STANDING-WAVE MODULATION OF ULTRAVIOLET CURE

A dielectric film under ultraviolet light on a reflecting substrate carries two waves, one going down and one coming back up. Their interference makes the cure rate depend on height in the film. We derive the spacing of the rate maxima and the ratio of maximum to minimum. At each line marked "Predict", write down an answer before reading on.

PREMISES AND CONVENTIONS

P1. Geometry. The height z is measured upward from the substrate. The substrate fills z < 0, the film fills 0 < z < d, and vacuum lies above. Both boundaries are flat and parallel.

P2. Media. Film and substrate are linear, homogeneous, isotropic and non-magnetic. Their complex refractive indices are N = n + iκ and Nₛ = nₛ + iκₛ, with n and nₛ positive, κ and κₛ positive or zero, and Nₛ ≠ N. Neither index changes during the exposure.

P3. Light. A monochromatic plane wave of vacuum wavelength λ arrives from above at normal incidence. Its angular frequency is ω = 2πc/λ, and k₀ = ω/c. The electric field points along x and the magnetic field along y. The physical fields are the real parts of E(z) exp(−iωt) and H(z) exp(−iωt). Units are SI, a prime means d/dz, and a star means the complex conjugate.

P4. Chemistry. Cure is a one-photon process. Reactive groups stay in place, absorb through their electric dipoles, and react with a fixed probability Φ per photon absorbed. With C unreacted groups per unit volume, their share of the film's absorption coefficient is σC, where σ is a constant cross-section. A reacted group contributes to N as it did before, in keeping with P2. The cure rate w(z) is the probability per unit time that an unreacted group at height z reacts.

P5. Weak absorption. The attenuation of each wave across the film is left out. This premise enters in Step 5, and Step 7 derives the conditions it requires.

STEP 1. THE FIELD IN THE FILM

Under P2 and P3, the laws of Faraday and of Ampère and Maxwell become

E′ = iωμ₀H,   H′ = iωε₀N²E.   (1)

Differentiate the first, insert the second, and use ε₀μ₀c² = 1:

E″ + K²E = 0,   K = k₀N = q + iα/2.   (2)

Here q = 2πn/λ is the wavenumber in the film and α = 4πκ/λ is its absorption coefficient.

Predict: how many independent waves does (2) allow, and which of them travels toward the substrate?

The equation is linear and of second order, so it has two independent solutions, exp(−iKz) and exp(iKz). With the time factor included, the first has the phase −qz − ωt. A point of constant phase moves to smaller z as t grows, so this is the downward wave. Its modulus exp(αz/2) falls as the wave descends, which confirms that positive κ means absorption. We write the general solution as

E(z) = A[exp(−iKz) + r exp(iKz)].   (3)

A is the amplitude of the downward wave at z = 0, and r is the ratio of the upward to the downward amplitude there.

STEP 2. REFLECTION AT THE SUBSTRATE

Predict: does r depend on the two indices, on the film thickness, or on both?

No light comes from below, so the substrate holds a single downward wave, Aτ exp(−ik₀Nₛz), with some constant τ. The tangential fields E and H are continuous at a boundary between these media. By (1), E′ is then continuous too. At z = 0 the two conditions read

1 + r = τ,   N(1 − r) = Nₛτ.

Eliminating τ gives N(1 − r) = Nₛ(1 + r), and so

r = (N − Nₛ)/(N + Nₛ).   (4)

The thickness does not appear. The intensity reflectance of the interface, seen from inside the film, is defined as R = |r|²:

R = [(n − nₛ)² + (κ − κₛ)²]/[(n + nₛ)² + (κ + κₛ)²].   (5)

The denominator exceeds the numerator by 4(nnₛ + κκₛ), which is positive, and the numerator is not zero because Nₛ ≠ N. Hence 0 < R < 1. We define a phase δ, with −π < δ ≤ π, by

r = −√R exp(iδ).   (6)

To find δ, multiply the numerator and denominator of −r by (Nₛ + N)*. The denominator becomes real and positive, so δ is the argument of the new numerator,

(nₛ² + κₛ² − n² − κ²) + 2i(nκₛ − κnₛ).

STEP 3. FROM FIELD TO CURE RATE

Predict: is the local cure rate set by the net energy flux through a plane, or by the squared electric field in that plane?

The time-averaged Poynting flux in the upward direction is S = ½ Re(E*H). With H taken from (1),

S = Im(E*E′)/(2ωμ₀).

By Poynting's theorem, the power absorbed per unit volume in a steady field is p = −S′. The derivative of E*E′ is |E′|² + E*E″. The first term is real and drops out of the imaginary part. By (2), the second term is −K²|E|², and Im K² = qα. Therefore p = qα|E|²/(2ωμ₀). Since q = nω/c and 1/(μ₀c) = ε₀c,

p = αI(z),   I(z) = ½nε₀c|E(z)|².   (7)

We call I the local intensity. For a single travelling wave it equals the magnitude of S. For two waves it contains the square of their summed fields.

By P4, the unreacted groups take the part σCI of the absorbed power. Dividing by the photon energy ħω counts the photons, and multiplying by Φ counts the reactions per unit volume and time. Division by C gives the rate for one group:

w(z) = ΦσI(z)/(ħω).   (8)

The cure rate is thus proportional to |E|², with a factor that is the same at every height.

STEP 4. SQUARING THE FIELD

Predict: |E|² contains a term for each wave and a cross term. Which of the three change in strength with height when the film absorbs?

Insert (6) and K = q + iα/2 into (3):

E/A = exp(αz/2) exp(−iqz) − √R exp(−αz/2) exp(i(qz + δ)).

For any two complex numbers, |a − b|² = |a|² + |b|² − 2 Re(a*b). Here the squared moduli are exp(αz) and R exp(−αz). In the product a*b the two real exponentials cancel and the phases add, leaving √R exp(i(2qz + δ)). With g(z) = |E/A|²,

g(z) = exp(αz) + R exp(−αz) − 2√R cos(2qz + δ).   (9)

The terms of the separate waves change with height, while the cross term keeps the amplitude 2√R. Its wavenumber is 2q because the phases of the two waves run in opposite directions.

STEP 5. SPACING AND CONTRAST

Now use P5 and replace exp(±αz) by 1:

g(z) = 1 + R − 2√R cos(2qz + δ).   (10)

Predict: are neighbouring maxima a whole wavelength in the film apart, or half of one?

The minima lie where the cosine is +1, that is, where 2qz + δ = 2πm with m an integer. The maxima lie where it is −1, at 2qz + δ = (2m − 1)π. With Λ = π/q,

z(max) = [m − 1/2 − δ/(2π)]Λ,   z(min) = [m − δ/(2π)]Λ,   (11)

for those m that put z inside the film. Raising m by one moves either position by

Λ = π/q = λ/(2n).   (12)

The spacing is half the wavelength in the film, and each minimum lies midway between two maxima. A film thicker than 2Λ contains at least two of each. The phase δ shifts the whole pattern without changing its period. For δ = 0 a minimum lies at the interface, and for δ = π a maximum lies there.

Predict: let R = 1/9, so that the returning wave has one ninth of the intensity of the arriving wave. By what factor does the fastest cure exceed the slowest?

The extreme values of (10) are perfect squares:

g(max) = 1 + R + 2√R = (1 + √R)²,
g(min) = 1 + R − 2√R = (1 − √R)².

The constant factors in (7) and (8) cancel in a quotient, so the ratio of cure rates is

M₀ = w(max)/w(min) = [(1 + √R)/(1 − √R)]².   (13)

For R = 1/9 the amplitude ratio √R is 1/3. The field then swings between 4/3 and 2/3 of the downward amplitude, and M₀ = 4. The amplitudes are added or subtracted first, and the result is squared afterward.

The exponent 2 in (13) comes from the one-photon premise. A rate proportional to I² would have its maxima at the same heights, with the ratio M₀².

Step 3 can now be checked. For κ = 0, inserting (3) into the expression for S gives S = −½nε₀c|A|²(1 − R). The net flux is downward and the same at every height, although the local intensity swings by the factor M₀.

STEP 6. THE TOP SURFACE

Predict: the upward wave is partly reflected at the top of the film and returns to the substrate, again and again. Do these round trips change Λ or M₀?

They change neither. Equation (3) is the general solution in the film, so it already contains the sum of all downward waves and the sum of all upward waves. Their ratio r was fixed at z = 0. The one quantity left for the top surface to fix is A.

Above the film, write the incident and reflected waves as

E = E₀[exp(−ik₀(z − d)) + B exp(ik₀(z − d))].

Continuity of E and E′ at z = d requires

E₀(1 + B) = A[exp(−iKd) + r exp(iKd)],
E₀(1 − B) = NA[exp(−iKd) − r exp(iKd)].

Adding the two equations removes B:

A/E₀ = 2/[(1 + N) exp(−iKd) + (1 − N) r exp(iKd)].   (14)

The incident intensity is I₀ = ½ε₀c|E₀|², so (7) becomes

I(z)/I₀ = n|A/E₀|² g(z).   (15)

For κ = 0, the squared modulus of the denominator in (14) is

(n + 1)² + (n − 1)²R + 2(n² − 1)√R cos(2qd + δ).

Changing the thickness therefore multiplies the cure rate at every height by a common factor, which repeats when d grows by Λ. The heights of the extrema above the substrate stay where (11) puts them.

STEP 7. HOW WEAK THE ABSORPTION MUST BE

Predict: is αd ≪ 1 enough to secure (13) when R is close to 1?

Return to (9), which does not use P5. Define s = −ln √R, a positive number. Then exp(αz) = √R exp(s + αz) and R exp(−αz) = √R exp(−s − αz), so

g(z) = 2√R [cosh(s + αz) − cos(2qz + δ)].   (16)

The pattern oscillates between two bounding curves, obtained by setting the cosine to −1 and to +1. With u = s + αz, the upper curve is 4√R cosh²(u/2) and the lower is 4√R sinh²(u/2). Their ratio is

M(z) = coth²(u/2) = [(1 + √R exp(−αz))/(1 − √R exp(−αz))]².   (17)

This is (13) with R replaced by R exp(−2αz), which includes the loss on the trip from height z to the substrate and back. It equals M₀ at z = 0 and falls with height.

For positive arguments tanh is concave and starts from zero, so tanh(u/2)/u decreases as u grows. It follows that tanh(u/2)/tanh(s/2) ≤ u/s. Inverting, squaring and using z ≤ d gives

[s/(s + αd)]² ≤ M(z)/M₀ ≤ 1.   (18)

The logarithm of the upper curve has the slope α tanh(u/2), which is less than α. That curve therefore changes across the film by a factor less than exp(αd). Together with (18), this shows that both curves stay close to their values under P5 when αd is small compared with both 1 and s.

For R near 1, s equals (1 − R)/2 to first order in 1 − R. The condition αd ≪ 1 is then not enough. At a minimum the two amplitudes nearly cancel, and the attenuation has to be small compared with their small difference.

Attenuation also moves the extrema away from the positions (11). Setting the derivative of (16) to zero and using α/(2q) = κ/n gives

sin(2qz + δ) = −(κ/n) sinh(s + αz).

The positions (11) are the zeros of this sine. Provided (κ/n) sinh(s + αd) < 1, each extremum therefore lies within the distance

Δ = [Λ/(2π)] arcsin[(κ/n) sinh(s + αd)]   (19)

of its position in (11).

STEP 8. FROM RATE TO DEGREE OF CURE

Predict: if the rates at two heights differ by a factor M, do the cured fractions differ by the same factor?

By P4, dC/dt = −wC at each height, and by P2 and P3 the rate w is constant in time. The cured fraction X = 1 − C(t)/C(0) is then

X(z, t) = 1 − exp(−w(z)t).

The time needed to reach a chosen X is −ln(1 − X)/w, so it is M times longer at the slower height. At a common time, the values of ln(1 − X) at the two heights stand in the ratio M. If the faster height has reached X₁, the slower has reached

X₂ = 1 − (1 − X₁)^(1/M).   (20)

The quotient X₁/X₂ tends to M at short times, when X tends to wt. It tends to 1 at long times, when both fractions approach 1.

RESULT

Under P1 to P5, the cure-rate maxima are spaced by λ/(2n), and the ratio of maximum to minimum rate is [(1 + √R)/(1 − √R)]². R is the intensity reflectance of the film–substrate interface seen from inside the film. Premise P5 is met when αd is small compared with both 1 and −ln √R, and the positions (11) hold when Δ ≪ Λ.

NUMERICAL ILLUSTRATION

Consider a polymer dielectric of thickness d = 250 nm on aluminium, exposed at λ = 248 nm, and represent it by a model. The film has the assumed constants n = 1.6 and κ = 0.0002. In place of the aluminium stands a model metal with the assumed constants nₛ = 0.2 and κₛ = 3.0. The values below belong to this model and are not properties of aluminium or of a particular polymer.

Equations (5) and (6) give R = 0.8952, √R = 0.9462 and δ = 0.977 rad. From (12) and (13),

Λ = 77.5 nm,   M₀ = 1310.

The absorption coefficient is α = 101 cm⁻¹, so αd = 0.00253, to be compared with s = 0.0553. By (18), M(z)/M₀ lies between 0.914 and 1 throughout the film. By (19), no extremum lies more than 8.9 × 10⁻⁵ nm from its position in (11).

Predict: how many maxima and minima lie in the film? If each maximum is paired with the minimum just above it, which pair has the largest ratio?

Equation (11) places three of each inside the film. Evaluating (14), (15) and (16) at these heights, with the absorption kept, gives:

m = 1: maximum at 26.7 nm with I/I₀ = 4.92; minimum at 65.4 nm with I/I₀ = 0.00385; ratio 1280.

m = 2: maximum at 104.2 nm with I/I₀ = 4.92; minimum at 142.9 nm with I/I₀ = 0.00396; ratio 1240.

m = 3: maximum at 181.7 nm with I/I₀ = 4.92; minimum at 220.4 nm with I/I₀ = 0.00407; ratio 1210.

Of the three pairs listed, the one nearest the metal has the largest ratio. The top pair falls 7.6 % below M₀, although a wave loses just 0.25 % of its intensity in one crossing of the film. This is the sensitivity of the minima found in Step 7.

The closer R is to 1, the less absorption it takes to pull the contrast below M₀. The curves show M(z)/M₀ from (17) against αz, with R held at 1/9, at 1/2 and at the model's 0.8952. At the marked value αd = 0.00253, the top of the model film, the contrast has fallen by 8.6 % for the model's R, but by only 0.38 % for R = 1/9.

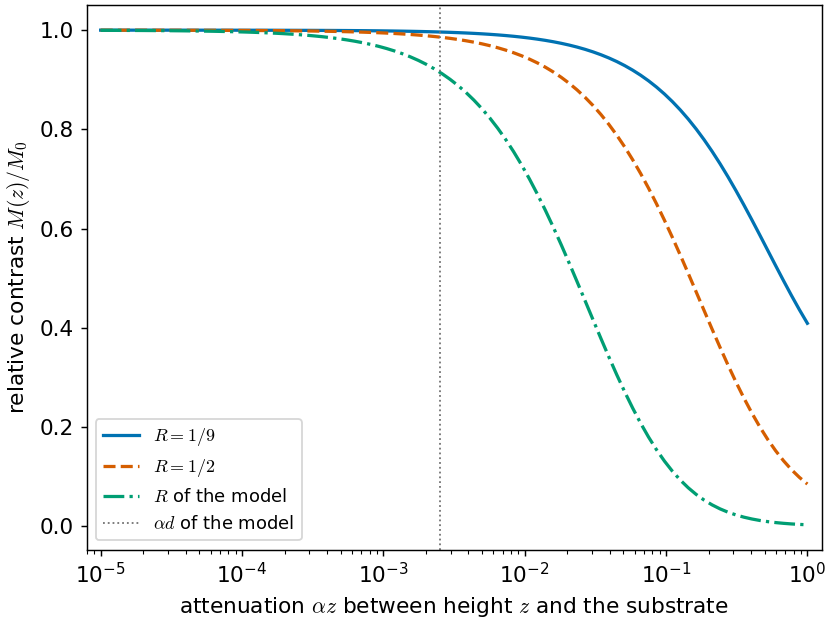

Finally, stop the exposure when the lowest maximum has reached a cured fraction X₁ = 0.99. By (20), the minimum 38.75 nm above it has then reached X₂ = 0.0036. Bringing that minimum to the fraction X₁ takes an exposure 1280 times as long.